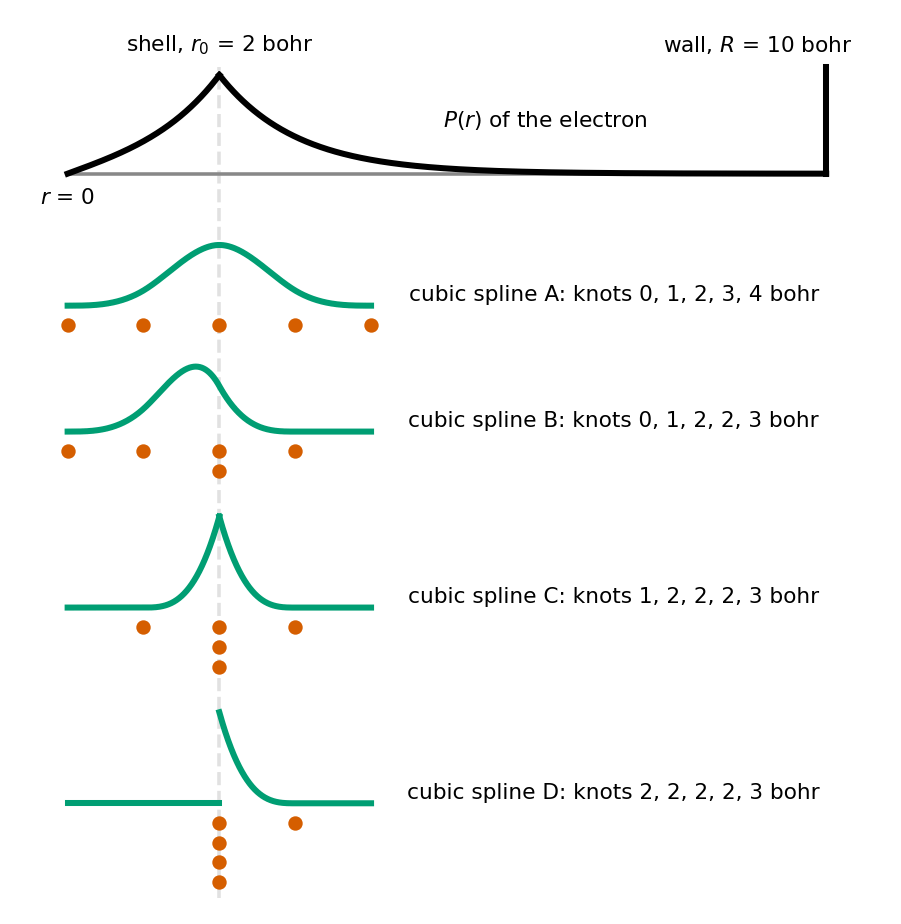

> *I'm computing the energy of a model electron attracted by a thin spherical shell, using cubic splines as building blocks. How many knots should I put at the shell radius? Can I get that from this drawing?*

Yes. Follow the dashed line down and compare joints, not overall shapes.

Start with the black curve, $P(r)$, which is $r$ times the radial wave function. At the shell it is unbroken, but its slope changes abruptly. You need a spline that does the same at that line. Each extra knot stacked there removes one level of smoothness: first the curvature may jump, then the slope, then the value itself. Find the green curve with the black curve's kind of joint and count the orange dots beneath it on the dashed line. That count is your setting.

Both neighbouring choices are bad:

- **One knot fewer:** every spline passes the shell with a continuous slope, so no sum of them can make the corner. With breaks every 0.5 bohr, the energy is wrong by 0.07 hartree, about 15% of its size. With the right count the error is about $2\times10^{-7}$ hartree.
- **One knot more:** the value can now jump. A true step costs infinite kinetic energy, but a program that integrates piece by piece won't notice, so you can't trust its energy as an upper bound.

You can also get a number to test your run. Lay a ruler along the black curve on each side of its peak. Each tangent reaches the grey baseline about 1 bohr from the shell (neighbouring dot columns are 1 bohr apart). With peak height $P_0$, the slopes are about $+P_0/1$ and $-P_0/1$ per bohr, so

$$\frac{\text{slope after}-\text{slope before}}{P_0}\approx-1-1=-2\ \text{bohr}^{-1}.$$

Your computed $P(r)$ should give nearly this. If it gives zero, you have too few knots at the shell.

If you switch to fifth-degree splines, add two knots to your count: they start with two more continuous derivatives to remove.